At $m=7$, the green square and the orange cross lie almost equally far from the dotted line, on opposite sides. Suppose you must keep this basis of 15 plane waves and want the smallest odd grid whose own error stays below 0.1 hartree, just under the basis error. The candidate between the two, $N=19$, isn't drawn at this $m$, but its error can be estimated.

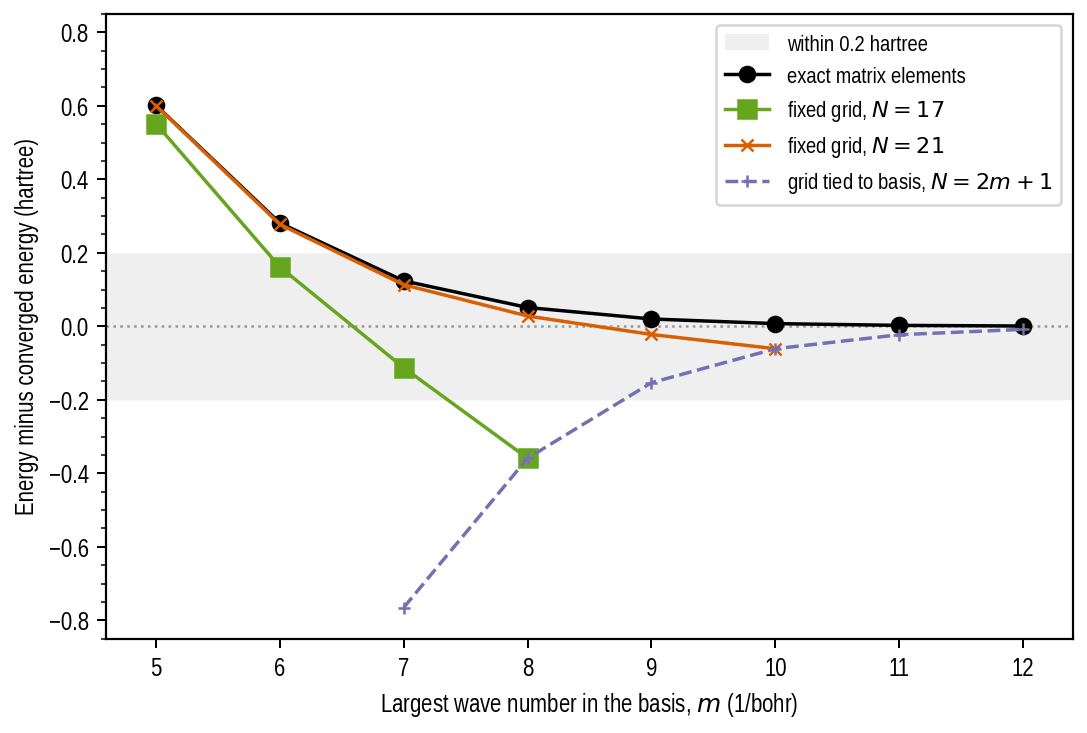

The model is one electron in a periodically repeated one-dimensional Gaussian well, 20 hartree deep and 0.3 bohr wide, centred on a grid point. The black circles contain only the basis error. The grid error $A_N$ is therefore the vertical distance from the black circle down to the marker for $N$ grid points in the same column.

At $m=7$ the dashed line has $N=2m+1=15$. Reading each marker to ±0.01 hartree gives distances good to ±0.02:

$$
A_{15}\approx0.89,\qquad A_{17}\approx0.23\ \text{hartree}.
$$

Two more grid points cut the error to about a quarter. If the next two do the same,

$$
A_{19}\approx\frac{A_{17}^2}{A_{15}}=\frac{0.23^2}{0.89}\approx0.06\ \text{hartree}.
$$

Pushing both readings to their unfavourable limits gives $0.25^2/0.87\approx0.07$; the opposite limits give $0.21^2/0.91\approx0.05$. The estimate is $0.06\pm0.01$ hartree from reading alone.

The constant ratio is an assumption, and probably a cautious one. Sampling on $N$ points folds Fourier components of the potential from a distance $N$ in wave number onto those that the basis uses. For a Gaussian well these components fall faster and faster with wave number, so the next reduction should be at least as strong. The orange cross allows a test: one more step at the same ratio predicts $A_{21}\approx0.015$ hartree. Compare that with the sliver between cross and circle at $m=7$.

**Choose $N=19$ for $m=7$.** The grid $N=17$ misses the tolerance by more than a factor of two, although its total energy lies well inside the grey band: its negative grid error outweighs the positive basis error and leaves a small remainder. For the same reason, $N=19$ should land nearer the dotted line than the more accurate $N=21$. Distance from zero is the wrong criterion for choosing the grid.

The choice doesn't carry over to a larger basis. Follow the dashed line to $m=9$, where its grid is also $N=19$, and measure down from the black circle: the 0.1 hartree allowance is already exceeded. If you plan to raise $m$ that far, choose the grid for that column first.